\section*{Question}

An illuminated silicon solar cell is simulated by the finite-volume method. The electrostatic potential $\psi_i$ is a fixed real number at every node $i$, and the electron densities $n_i$ are sought in the steady state.

(a) Derive the Scharfetter--Gummel flux and the matrix of the discrete continuity equation. (6 marks)

(b) Prove by a series for the inverse that this matrix is a nonsingular M-matrix and that the densities are non-negative. (9 marks)

(c) Prove the same result by an energy argument. (9 marks)

(d) State what each proof assumes. (4 marks)

(e) Apply the result to a model depletion layer with three interior nodes, and compare it with central differences. (6 marks)

\subsection*{Conventions and premises}

The nodes form a finite set of interior nodes $I$, with $N$ members, and a set of contact nodes $C$, where densities $n_c\ge 0$ are prescribed. Each interior node has a control volume $V_i>0$. The edge between $i$ and $j$ has length $d_{ij}>0$, face area $A_{ij}\ge 0$ and diffusion coefficient $D_{ij}>0$. Its weight is
\begin{equation}
w_{ij}=w_{ji}=\frac{A_{ij}D_{ij}}{d_{ij}}\ge 0 ,
\end{equation}
with $w_{ij}=0$ for pairs that share no face.

The temperature $T$ is uniform, the electrons obey Boltzmann statistics, and the Einstein relation holds. The reduced potential is $u=q\psi/(k_{\mathrm B}T)$, with $q>0$ the elementary charge. Fluxes are particle fluxes. Recombination is linear with fixed coefficients $k_i\ge 0$, so its rate is $k_i(n_i-\bar n_i)$ with $\bar n_i\ge 0$. With the optical generation $G_i\ge 0$, the source is $g_i=G_i+k_i\bar n_i\ge 0$.

\textbf{Linking premise.} From every interior node a chain of edges with positive weight leads to a contact.

A \emph{nonsingular M-matrix} is a real square matrix with off-diagonal entries $\le 0$ whose inverse exists and has no negative entry.

\section*{Solution}

\subsection*{(a) Flux and matrix}

Along an edge from $i$ to $j$ the flux density $f$ is taken as constant and $u$ as linear in the distance $s$. The drift-diffusion law
\begin{equation}
f=-D_{ij}\frac{dn}{ds}+D_{ij}\,n\,\frac{du}{ds}
\end{equation}
becomes, after multiplication by $e^{-u}$,
\begin{equation}
f\,e^{-u}=-D_{ij}\frac{d}{ds}\left(n\,e^{-u}\right).
\end{equation}
Integration over the edge gives
\begin{equation}
f\int_0^{d_{ij}}e^{-u(s)}\,ds=D_{ij}\left(n_ie^{-u_i}-n_je^{-u_j}\right).
\end{equation}
For $u_i\ne u_j$ the integral equals $d_{ij}(e^{-u_i}-e^{-u_j})/(u_j-u_i)$. Division by it and multiplication by $A_{ij}$ yield the flux from $i$ to $j$,
\begin{equation}
F_{ij}=w_{ij}\left[B(u_i-u_j)\,n_i-B(u_j-u_i)\,n_j\right],
\qquad B(x)=\frac{x}{e^x-1}.
\label{eq:flux}
\end{equation}
With $B(0)=1$, the limit of $B$ at zero, the formula also covers $u_i=u_j$. Since $x$ and $e^x-1$ have the same sign, $B(x)>0$ for every real $x$.

The balance of each control volume is
\begin{equation}
\sum_{j\in I\cup C}F_{ij}+V_ik_in_i=V_ig_i,\qquad i\in I .
\end{equation}
Moving the contact densities to the right gives $Mn=b$ with
\begin{align}
M_{ii}&=\sum_{j\in I\cup C}w_{ij}B(u_i-u_j)+V_ik_i,\\
M_{ij}&=-w_{ij}B(u_j-u_i)\le 0\qquad (i\ne j),\label{eq:off}\\
b_i&=V_ig_i+\sum_{c\in C}w_{ic}B(u_c-u_i)\,n_c\ge 0 .
\end{align}
The off-diagonal signs are thus settled. It remains to show that $M^{-1}$ exists and has no negative entry; then $n=M^{-1}b\ge 0$.

\subsection*{(b) First derivation: series for the inverse}

\textbf{Step 1: splitting.} By the linking premise every interior node has an edge of positive weight, so $M_{jj}>0$. Let $\Lambda=\mathrm{diag}(M_{jj})$ and $Q=1-M\Lambda^{-1}$, so that $M=(1-Q)\Lambda$. Then $Q_{jj}=0$ and
\begin{equation}
Q_{ij}=\frac{w_{ij}B(u_j-u_i)}{M_{jj}}\ge 0\qquad(i\ne j).
\end{equation}

\textbf{Step 2: column sums.} The flux leaving $j$ for an interior node $i$ enters the balance of $i$ with the opposite sign. The column sums of $Q$ therefore fall short of one by the losses to contacts and recombination:
\begin{equation}
\sum_{i\in I}Q_{ij}=1-\frac{\ell_j}{M_{jj}},\qquad
\ell_j=\sum_{c\in C}w_{jc}B(u_j-u_c)+V_jk_j\ge 0 .
\label{eq:col}
\end{equation}

\textbf{Step 3: every column loses weight.} Let $\sigma^{(m)}_j=\sum_i(Q^m)_{ij}$, with $\sigma^{(0)}_j=1$. Then
\begin{equation}
\sigma^{(m+1)}_j=\sum_{k\in I}\sigma^{(1)}_k(Q^m)_{kj}\le\sigma^{(m)}_j ,
\label{eq:sigma}
\end{equation}
because $\sigma^{(1)}_k\le 1$. Take a chain from $j$ to a contact, cut it at the first contact and remove repeated nodes. It visits interior nodes $j=i_0,i_1,\dots,i_r$ with $r\le N-1$. All factors $Q_{i_{s+1}i_s}$ are positive, hence $(Q^r)_{i_rj}>0$. The node $i_r$ has a contact neighbour, so $\ell_{i_r}>0$ and $\sigma^{(1)}_{i_r}<1$. Equation \eqref{eq:sigma} with $m=r$ then gives $\sigma^{(r+1)}_j<\sigma^{(r)}_j\le 1$, and monotonicity gives $\sigma^{(N)}_j<1$.

\textbf{Step 4: convergence.} Let $\theta=\max_j\sigma^{(N)}_j<1$. The column sums of $Q^{pN}$ are at most $\theta^p$, and those of the next $N-1$ powers are no larger. The column sums of $\sum_mQ^m$ are bounded by $N/(1-\theta)$, so this series of non-negative matrices converges and $Q^m\to 0$. From
\begin{equation}
(1-Q)\sum_{m=0}^{K}Q^m=1-Q^{K+1}
\end{equation}
the limit $K\to\infty$ gives
\begin{equation}
M^{-1}=\Lambda^{-1}\sum_{m=0}^{\infty}Q^m\ge 0\quad\text{entry by entry}.
\label{eq:series}
\end{equation}
Together with \eqref{eq:off}, this proves that $M$ is a nonsingular M-matrix and that $n\ge 0$.

\textbf{Consequence.} If a chain of positive weights through interior nodes joins $j$ to $i$, some power of $Q$ has a positive $(i,j)$ entry, and $(M^{-1})_{ij}>0$. A positive $b_j$ therefore makes $n_i$ strictly positive at every node so joined to $j$.

\textbf{Role of the linking premise.} Suppose that $k_i=0$ throughout and that a group of interior nodes has no edge of positive weight to any node outside the group. The rows of $M$ that belong to the group then add up to zero, and $M$ is singular. A connected mesh does not exclude this case if some of its edges have zero weight.

\subsection*{(c) Second derivation: energy argument}

\textbf{Step 1: symmetric form.} The definition of $B$ gives
\begin{equation}
B(-x)=e^xB(x).
\label{eq:bern}
\end{equation}
With $x=u_j-u_i$ it follows that
\begin{equation}
a_{ij}=w_{ij}e^{u_i}B(u_i-u_j)=w_{ij}e^{u_j}B(u_j-u_i)=a_{ji}\ge 0 .
\end{equation}
Setting $n_i=e^{u_i}\varphi_i$ in \eqref{eq:flux} turns the flux into
\begin{equation}
F_{ij}=a_{ij}(\varphi_i-\varphi_j).
\end{equation}
Let $E=\mathrm{diag}(e^{u_i})$ and $S=ME$. For vectors $x,y$ on $I$, extended by zero to the contacts, summation by parts gives
\begin{equation}
x^{\mathsf T}Sy=\sum_{\text{edges}}a_{ij}(x_i-x_j)(y_i-y_j)+\sum_{i\in I}V_ik_ie^{u_i}x_iy_i ,
\label{eq:form}
\end{equation}
where each edge is counted once.

\textbf{Step 2: the inverse exists.} For $y=x$ every term of \eqref{eq:form} is non-negative. If $x^{\mathsf T}Sx=0$, then $x$ takes equal values at the two ends of each edge of positive weight. Following a chain to a contact, where $x$ is zero, gives $x=0$. Thus $S$ is symmetric and positive definite, and $M=SE^{-1}$ is invertible.

\textbf{Step 3: testing with the negative part.} Let $Sy=f$ with $f\ge 0$. Write $y=y^+-y^-$ with $y_i^+=\max(y_i,0)$ and $y_i^-=\max(-y_i,0)$. Since $y_i^+y_i^-=0$,
\begin{equation}
(y_i^--y_j^-)(y_i-y_j)=-(y_i^--y_j^-)^2-y_i^-y_j^+-y_j^-y_i^+\le-(y_i^--y_j^-)^2 .
\label{eq:neg}
\end{equation}
Also $y_i^-y_i=-(y_i^-)^2$. Inserting $x=y^-$ in \eqref{eq:form} gives
\begin{equation}
0\le\sum_{i\in I}y_i^-f_i=(y^-)^{\mathsf T}Sy\le-(y^-)^{\mathsf T}Sy^-\le 0 .
\end{equation}
Positive definiteness forces $y^-=0$, so $y\ge 0$.

\textbf{Step 4: conclusion.} Taking for $f$ each unit vector in turn shows that every column of $S^{-1}$ is non-negative. Hence
\begin{equation}
M^{-1}=ES^{-1}\ge 0\quad\text{entry by entry}.
\end{equation}
With \eqref{eq:off}, $M$ is a nonsingular M-matrix, and $n=M^{-1}b\ge 0$.

For holes the drift term changes sign. Replacing $u$ by $-u$ throughout carries both proofs over.

\subsection*{(d) What each route assumes}

\textbf{Both routes} use fixed real nodal potentials, $w_{ij}\ge 0$, $k_i\ge 0$, the linking premise, and $b\ge 0$ for the final step to the densities. Neither restricts the size of the potential differences.

\textbf{The series} uses two properties of the flux: $B$ is positive, and what leaves one control volume enters its neighbour. It does not use \eqref{eq:bern}. The proof therefore holds for any positive function in place of $B$.

\textbf{The energy argument} uses \eqref{eq:bern} as well, because it needs $a_{ij}=a_{ji}$. This identity reflects the premises of Boltzmann statistics, the Einstein relation and uniform temperature. In return, the argument shows that $S$ is symmetric and positive definite.

\subsection*{(e) Model depletion layer of the cell}

\textbf{Potential.} A depleted p-type layer extends from $x=0$ to $x=W$, with $W=$ 300 nm, at $T=$ 300 K. Its space charge density is $-\rho$ with $\rho=$ 1600 C/m$^3$. The static dielectric constant of silicon is $\varepsilon_r=$ 11.7 (compiled value, Ioffe Institute, 300 K). Poisson's equation with zero potential and zero field at $x=W$ gives
\begin{equation}
\psi(x)=\frac{\rho\,(W-x)^2}{2\varepsilon_r\varepsilon_0},
\end{equation}
a total drop of 0.695 V.

\textbf{Mesh and light.} Five equidistant nodes $0,\dots,4$ have the spacing $h=W/4$; nodes 0 and 4 are contacts. The diffusion coefficient $D$ is uniform. The model assumes $k_i=0$, zero density at both contacts, and generation that decays as $e^{-x/\lambda}$ with an assumed length $\lambda=$ 50 nm. Since the equations are linear, the solution is the density that light adds at unchanged potential and contact densities. With $\nu_i=Dn_i/(h^2G_1)$ and $r=e^{-h/\lambda}$, the equations are
\begin{equation}
\begin{split}
&\left[B(u_i-u_{i-1})+B(u_i-u_{i+1})\right]\nu_i\\
&\quad-B(u_{i-1}-u_i)\,\nu_{i-1}-B(u_{i+1}-u_i)\,\nu_{i+1}=r^{\,i-1},
\end{split}
\label{eq:chain}
\end{equation}
for $i=1,2,3$, with $\nu_0=\nu_4=0$.

\textbf{Central differences.} If the drift term uses the mean density of the two nodes, the flux is
\begin{equation}
F_{ij}=w_{ij}\left[(n_i-n_j)+(u_j-u_i)\,\frac{n_i+n_j}{2}\right].
\end{equation}
This is \eqref{eq:flux} with $B(x)$ replaced by $1-x/2$, which is negative for $x>2$. Between nodes 1 and 2 the reduced potential drops by $u_1-u_2=$ 8.40, so $M_{21}=(u_1-u_2)/2-1$ is positive and the M-matrix property is lost.

\textbf{Solutions.}

\begin{center}
\begin{tabular}{lrrr}
Node & 1 & 2 & 3\\
\hline
$u_i$ & 15.12 & 6.72 & 1.68\\
$\nu_i$, Scharfetter--Gummel & 0.1079 & 0.0321 & 0.0093\\
$\nu_i$, central differences & 0.1841 & -0.0620 & 0.0391
\end{tabular}
\end{center}

The Scharfetter--Gummel densities are all positive, as the theorem requires. Central differences give a negative density at node 2 from the same non-negative data.

The central-difference curve for $\nu_2$ falls below zero at $\rho=$ 647 C/m$^3$, whereas the Scharfetter--Gummel curve stays positive over the whole range shown. Both are plotted against the space charge density $\rho$, with $W=$ 300 nm, $T=$ 300 K, $\varepsilon_r=$ 11.7 and $\lambda=$ 50 nm held fixed. The vertical line at 381 C/m$^3$ marks $u_1-u_2=2$, above which $M_{21}$ is positive for central differences; the M-matrix property is thus lost before this density turns negative.

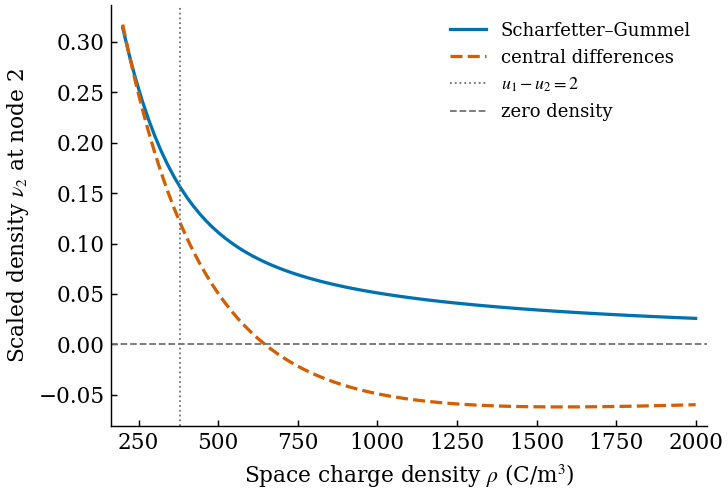

\textbf{Check by particle balance.} Adding the three equations \eqref{eq:chain} cancels the interior fluxes:
\begin{equation}
B(u_1-u_0)\,\nu_1+B(u_3-u_4)\,\nu_3=1+r+r^2 .
\end{equation}
Both sides equal 1.273 for the tabulated Scharfetter--Gummel solution before rounding, so all generated electrons leave through the contacts.